# Share of electrons in the direct valley of germanium

**The statement under comment.** Let $n_\Gamma$ and $n_L$ be the conduction-electron densities in the valley at $\Gamma$ and in all valleys at $L$ together. For nondegenerate electrons

$$r\equiv\frac{n_\Gamma}{n_L}=\left(\frac{m_\Gamma}{m_{dL}}\right)^{3/2}e^{-\Delta/kT},\qquad \Delta=E_\Gamma-E_L,\qquad m_{dL}=4^{2/3}\,(m_l m_t^2)^{1/3}.$$

Here $E_\Gamma$ and $E_L$ are the valley minima, $m_\Gamma$ is the isotropic mass at $\Gamma$, and $m_l$, $m_t$ are the longitudinal and transverse masses of one $L$ valley. The share of electrons in the direct valley is $s=n_\Gamma/(n_\Gamma+n_L)$.

**Premises.**

1. The conduction electrons occupy the $\Gamma$ and $L$ valleys. Electrons in other valleys are left out of the count.
2. Each valley is parabolic, and its parabola is extended to all energies above the minimum. Each orbital state holds two spins.
3. All conduction electrons share one temperature $T$ and one quasi-Fermi level $\mu$.
4. The electrons are nondegenerate: $e^{(\mu-E_L)/kT}\ll1$ and $e^{(\mu-E_\Gamma)/kT}\ll1$.
5. Strain is uniform and shifts the valley minima linearly. It leaves the masses unchanged.

Energies increase upward, and tensile strain is positive.

## Comment 1. "All four $L$ valleys": why not eight?

The zone boundary of the unstrained crystal has eight $L$ points,

$$\mathbf k=\frac{\pi}{a}(\pm1,\pm1,\pm1),$$

with $a$ the cubic lattice constant. Two wave vectors label the same Bloch states if they differ by a reciprocal-lattice vector. For the face-centred cubic lattice these vectors are $(2\pi/a)(h,k,l)$ with integers that are all even or all odd.

Opposite $L$ points differ by $(2\pi/a)(\pm1,\pm1,\pm1)$, which has three odd components. They are therefore the same point. Two $L$ points that differ in one sign are separated by a vector such as $(2\pi/a)(1,0,0)$, and two that differ in two signs by a vector such as $(2\pi/a)(1,1,0)$. Both mix even and odd components, so these points are distinct. Eight points in opposite pairs make four valleys.

The same count follows inside the first zone. Each of the eight boundary points contributes half an ellipsoid, and eight halves make four whole ellipsoids. An integral over a whole ellipsoid must therefore be multiplied by four.

A uniform strain does not change this count. Each $L$ point is half a reciprocal-lattice vector $\mathbf G$, so $\mathbf G/2$ and $-\mathbf G/2$ differ by $\mathbf G$. A uniform strain maps reciprocal-lattice vectors linearly to those of the strained lattice, and this relation survives the map.

## Comment 2. Where the mass of an ellipsoid comes from

With $\mathbf q$ measured from the minimum and $q_3$ along the valley axis, one $L$ valley has

$$E=E_L+\frac{\hbar^2}{2}\left(\frac{q_1^2+q_2^2}{m_t}+\frac{q_3^2}{m_l}\right).$$

States with energy less than $w$ above the minimum fill an ellipsoid. Its semi-axes are $\sqrt{2m_tw}/\hbar$ twice and $\sqrt{2m_lw}/\hbar$ once. Reciprocal space holds $2/(2\pi)^3$ states per unit crystal volume and unit volume of $\mathbf q$, including spin. The number of states per crystal volume below $w$ is then

$$Z(w)=\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}\,\frac{(2w)^{3/2}m_t\sqrt{m_l}}{\hbar^3}
=\frac{(2w)^{3/2}m_t\sqrt{m_l}}{3\pi^2\hbar^3}.$$

Differentiation gives the density of states of one valley:

$$g_1(w)=\frac{dZ}{dw}=\frac{\sqrt2}{\pi^2\hbar^3}\,m_t\sqrt{m_l}\,\sqrt w .$$

For an isotropic valley of mass $m$, setting $m_t=m_l=m$ turns the mass factor into $m^{3/2}$. One $L$ ellipsoid thus has the density of states of an isotropic valley with mass

$$m_1=(m_lm_t^2)^{1/3}.$$

The geometric mean appears because the volume of an ellipsoid is proportional to the product of its semi-axes.

## Comment 3. Where the factor four sits

The four $L$ valleys have the same minimum energy, a condition which Comment 9 proves for the strain used here. Their densities of states therefore add at equal $w$:

$$g_L(w)=4g_1(w)=\frac{\sqrt2}{\pi^2\hbar^3}\,\bigl(4m_t\sqrt{m_l}\bigr)\sqrt w .$$

The combined mass is defined by $m_{dL}^{3/2}=4m_t\sqrt{m_l}$. Raising both sides to the power $2/3$ gives

$$m_{dL}=4^{2/3}(m_lm_t^2)^{1/3}=(16\,m_lm_t^2)^{1/3}.$$

With the one-valley mass the same ratio reads

$$r=\frac14\left(\frac{m_\Gamma}{m_1}\right)^{3/2}e^{-\Delta/kT}.$$

The two forms are equal, and the four enters each of them once. Two errors can be read off:

- Using $m_1$ without the prefactor $1/4$ makes $r$ four times too large.
- Writing $m_{dL}=4m_1$ gives $m_{dL}^{3/2}=8m_1^{3/2}$ in place of $4m_1^{3/2}$, which makes $r$ half its correct value.

## Comment 4. From density of states to electron density

Let $v$ stand for $\Gamma$ or $L$, and let $m_v$ be $m_\Gamma$ or $m_{dL}$. The Fermi–Dirac distribution gives

$$n_v=\int_0^\infty\frac{g_v(w)\,dw}{e^{(E_v+w-\mu)/kT}+1},\qquad g_v(w)=\frac{\sqrt2\,m_v^{3/2}}{\pi^2\hbar^3}\sqrt w .$$

Define $\eta_v=(\mu-E_v)/kT$ and $x=w/kT$. The nondegenerate premise means $e^{\eta_v}\ll1$. Since $x\ge0$, the exponential in the denominator is at least $e^{-\eta_v}$, which is much larger than one. Dropping the added one gives

$$n_v=\frac{\sqrt2\,(m_vkT)^{3/2}}{\pi^2\hbar^3}\,e^{\eta_v}\int_0^\infty\sqrt x\,e^{-x}\,dx .$$

The integral is $\Gamma(3/2)=\sqrt\pi/2$, where this $\Gamma$ denotes the gamma function. Hence

$$n_v=N_ve^{\eta_v},\qquad N_v=2\left(\frac{m_vkT}{2\pi\hbar^2}\right)^{3/2}.$$

The average over kinetic energy has produced the factor $(m_vkT)^{3/2}$. The exponent retains the energy of the minimum, so no mean kinetic energy is to be added to $E_v$.

## Comment 5. Why the Fermi level drops out

Dividing the two densities gives

$$\frac{n_\Gamma}{n_L}=\frac{N_\Gamma}{N_L}\,e^{\eta_\Gamma-\eta_L}.$$

The factors $2$, $kT$ and $2\pi\hbar^2$ are common to $N_\Gamma$ and $N_L$, so $N_\Gamma/N_L=(m_\Gamma/m_{dL})^{3/2}$. The difference in the exponent is

$$\eta_\Gamma-\eta_L=\frac{(\mu-E_\Gamma)-(\mu-E_L)}{kT}=-\frac{\Delta}{kT}.$$

This proves the stated ratio. The cancellation uses the single quasi-Fermi level of premise 3. It does not require equilibrium between electrons and holes, because the hole quasi-Fermi level has not entered.

If the valleys had separate levels $\mu_\Gamma$ and $\mu_L$ at the same temperature, the same algebra would leave an extra factor $e^{(\mu_\Gamma-\mu_L)/kT}$. The stated ratio therefore describes electrons that have equilibrated between the valleys.

## Comment 6. "Nondegenerate": what is the error, and which way does it go?

Retain the full Fermi–Dirac distribution and write $n_v=N_ve^{\eta_v}G(\eta_v)$. Comparison with Comment 4 gives

$$G(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{e^x+e^\eta}.$$

The ratio without the nondegenerate premise is therefore

$$r_{\rm FD}=r\,\frac{G(\eta_\Gamma)}{G(\eta_L)}.$$

Three properties of $G$ follow from its integrand.

- The denominator grows with $\eta$, so $G$ decreases with $\eta$.
- The denominator exceeds $e^x$, so $G<1$.
- For $x>0$ the denominator is less than $e^x(1+e^\eta)$, so $G>1/(1+e^\eta)$.

If $\Delta>0$, then $\eta_\Gamma<\eta_L$. The first property gives $G(\eta_\Gamma)>G(\eta_L)$. The other two give $G(\eta_\Gamma)/G(\eta_L)<1+e^{\eta_L}$. Together,

$$r<r_{\rm FD}<r\,(1+e^{\eta_L}).$$

The nondegenerate formula thus underestimates the ratio $n_\Gamma/n_L$ when $\Delta>0$, by a relative amount below $e^{\eta_L}$. The direction has a simple origin: Pauli exclusion limits the occupation of the lower $L$ states more strongly than that of the higher $\Gamma$ states.

## Comment 7. Which energy belongs in the exponent?

Let $E_V$ be the valence-band maximum of the unstrained crystal. The direct gap is $E_{\rm dir}=E_\Gamma-E_V$. With the lowest conduction minima at $L$, the fundamental gap is $E_{\rm ind}=E_L-E_V$. Subtraction removes $E_V$:

$$\Delta_0=E_{\rm dir}-E_{\rm ind}.$$

The exponent contains this difference and neither gap alone. An electron that moves from $L$ to $\Gamma$ stays in the conduction band, so the energy needed to create an electron–hole pair does not enter.

Under strain the valence edge can shift and split. The ratio still depends on the separation of the two conduction minima. Inserting a strained optical gap for one valley and an unstrained gap for the other would leave a valence-band shift in $\Delta$, and the subtraction would no longer be valid.

## Comment 8. Biaxial tension is not a pure change of area

Take a film with its normal along $[001]$, in-plane strain $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ and no shear strain. The top surface is free and the strain is uniform, so the normal stress vanishes throughout the film. Linear elasticity of a cubic crystal then requires

$$0=\sigma_{zz}=C_{12}(\varepsilon_{xx}+\varepsilon_{yy})+C_{11}\varepsilon_{zz},$$

which gives

$$\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .$$

The relative volume change to first order is the trace of the strain:

$$\theta=2\varepsilon+\varepsilon_{zz}=2\varepsilon\left(1-\frac{C_{12}}{C_{11}}\right).$$

For $0<C_{12}<C_{11}$ and $\varepsilon>0$, the film contracts along its normal while its volume grows. Using $2\varepsilon$ for $\theta$ would omit the contraction and overstate the volume change.

## Comment 9. Why this strain leaves the four $L$ valleys level

To first order in strain, an $L$ valley with unit axis vector $\hat{\mathbf k}$ shifts by

$$\delta E_L=\Xi_d\,\theta+\Xi_u\,\hat{\mathbf k}\cdot\boldsymbol\varepsilon\cdot\hat{\mathbf k}.$$

This is the Herring–Vogt form, with dilatational and uniaxial deformation potentials $\Xi_d$ and $\Xi_u$. The valley axes are $\hat{\mathbf k}=(s_1,s_2,s_3)/\sqrt3$ with each $s_i=\pm1$. The strain tensor of Comment 8 is diagonal in the cubic axes, so

$$\hat{\mathbf k}\cdot\boldsymbol\varepsilon\cdot\hat{\mathbf k}
=\frac{s_1^2\varepsilon+s_2^2\varepsilon+s_3^2\varepsilon_{zz}}{3}=\frac{\theta}{3}.$$

The signs have disappeared. All four valleys shift by the same amount,

$$\delta E_L=a_L\theta,\qquad a_L=\Xi_d+\frac{\Xi_u}{3}.$$

This justifies the single energy $E_L$ in Comment 3. The proof relies on the $[001]$ film normal and the absence of shear strain. A shear component $\varepsilon_{xy}$ would add $2s_1s_2\varepsilon_{xy}/3$, which has opposite signs for different valleys.

## Comment 10. How tension changes the separation

The minimum at $\Gamma$ is a single orbital level. By cubic symmetry its first-order shift must be a scalar linear in the strain tensor, and the trace is the one independent scalar of this kind. Hence $\delta E_\Gamma=a_\Gamma\theta$. Subtracting the shift at $L$ gives

$$\Delta(\varepsilon)=\Delta_0+D\theta,\qquad D=a_\Gamma-a_L .$$

Only the difference $D$ matters. Moving the common energy reference by an amount proportional to $\theta$ adds the same constant to $a_\Gamma$ and $a_L$, and this constant cancels.

With the masses held fixed, the population ratio changes by

$$\frac{r(\varepsilon)}{r(0)}=e^{-D\theta/kT}=\exp\left[-\frac{2D\varepsilon}{kT}\left(1-\frac{C_{12}}{C_{11}}\right)\right].$$

For $D<0$ and $\theta>0$, tension lowers the direct minimum relative to $L$ and raises the ratio.

## Comment 11. Equal energies are not equal populations

At $\Delta=0$ the exponential equals one and $r=(m_\Gamma/m_{dL})^{3/2}$. If $m_\Gamma<m_{dL}$, most of the electrons are still in the $L$ valleys, because these offer more states per energy interval. Setting $r=1$ and taking the logarithm gives the separation for equal populations:

$$\Delta_{\rm eq}=-\frac32\,kT\ln\frac{m_{dL}}{m_\Gamma}.$$

This value is negative for $m_\Gamma<m_{dL}$. The direct minimum must then lie below the $L$ minima before it holds half the electrons. The crossing of the band minima and the crossing of the populations are different conditions.

## Comment 12. A ratio is not yet a share

Dividing numerator and denominator of $s$ by $n_L$ gives

$$s=\frac{n_\Gamma}{n_\Gamma+n_L}=\frac{r}{1+r}.$$

It follows that $(r-s)/s=r$. Reading the ratio as a share therefore makes a relative error equal to $r$ itself.

## Comment 13. What the share says about emission

Let $p$ be the hole density. Take the direct radiative rate per volume as $R_\Gamma=B_\Gamma n_\Gamma p$, with a coefficient $B_\Gamma$ referred to electrons at $\Gamma$. With $n=n_\Gamma+n_L$ this becomes

$$R_\Gamma=B_\Gamma\,s\,n\,p .$$

At fixed $n$, $p$ and $B_\Gamma$, the direct emission rate is proportional to $s$. A small share thus reduces the direct rate below the value $B_\Gamma np$ that the same electrons would give if all were at $\Gamma$.

The share alone does not fix the efficiency. If all other recombination has the rate $U$ per volume, the fraction of recombination that is direct and radiative is $R_\Gamma/(R_\Gamma+U)$. This fraction depends on $U$ as well as on $s$.

## Comment 14. One numerical illustration

Consider a germanium film on silicon with normal $[001]$, under a biaxial tension of 0.25 percent at 300 K. The total electron density is set to 10¹⁷ cm⁻³.

The compiled values are a fundamental gap of 0.66 eV at 300 K (Wing 2021), a direct gap of 0.8 eV at room temperature (Waroquiers 2013), and elastic constants $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015). Both gaps are applied at the film temperature, and the elastic constants are used there as well.

The assumed model parameters are $m_\Gamma$ = 0.04 $m_e$, $m_l$ = 1.6 $m_e$, $m_t$ = 0.08 $m_e$ and $D$ = −6.5 eV, with $m_e$ the free-electron mass. The populations below are therefore results of the model.

**Masses.** The combined $L$ mass is 0.547 $m_e$. The mass factor $(m_\Gamma/m_{dL})^{3/2}$ is 0.0198.

**Strain.** The normal strain is −0.186 percent and the trace $\theta$ is 0.314 percent. The separation changes by $D\theta$ = −20.4 meV.

**Populations.** With $kT$ = 25.9 meV, the formulas give:

| Quantity | Without strain | With tension |
|---|---:|---:|
| $\Delta$ (meV) | 140 | 120 |
| $r=n_\Gamma/n_L$ | 8.79 × 10⁻⁵ | 1.94 × 10⁻⁴ |
| $s=r/(1+r)$ | 8.79 × 10⁻⁵ | 1.94 × 10⁻⁴ |

**Check of the nondegenerate premise.** Solving $n=n_\Gamma+n_L$ with the full Fermi–Dirac distribution gives $\eta_L$ = −4.62 for the strained film. The bound of Comment 6 limits the relative error of $r$ to less than 0.988 percent. The full distribution gives $r_{\rm FD}$ = 1.94 × 10⁻⁴.

**Sensitivity to the gaps.** Lowering $\Delta$ by 10 meV at fixed temperature multiplies $r$ by 1.47. An error in the difference of the two gaps therefore enters the population exponentially.

**Result.** In this model the tension multiplies the direct-valley share by 2.20. One conduction electron in 5170 then occupies the direct valley. At fixed $n$, $p$ and $B_\Gamma$, the direct emission rate rises by the same factor as the share.

How far must the direct minimum fall before it holds half the electrons? The plot shows the shares of the $\Gamma$ valley and of the four $L$ valleys together against $\Delta$, from the nondegenerate formula at 300 K with the masses of this illustration held fixed. The curves cross at $\Delta_{\rm eq}$ = −101 meV, whereas at equal minima the direct valley holds only 1.94 percent of the electrons.

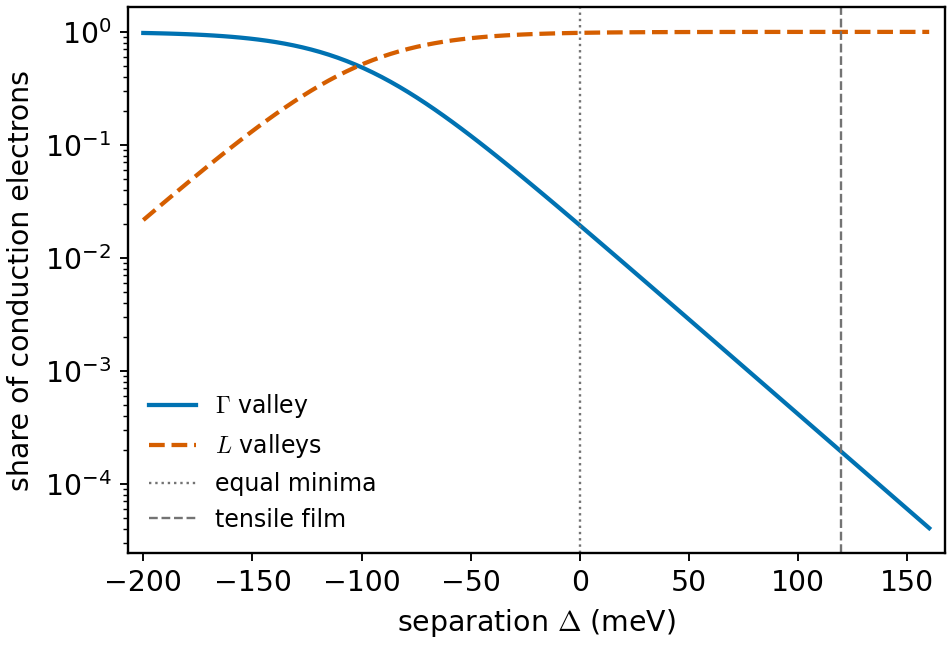

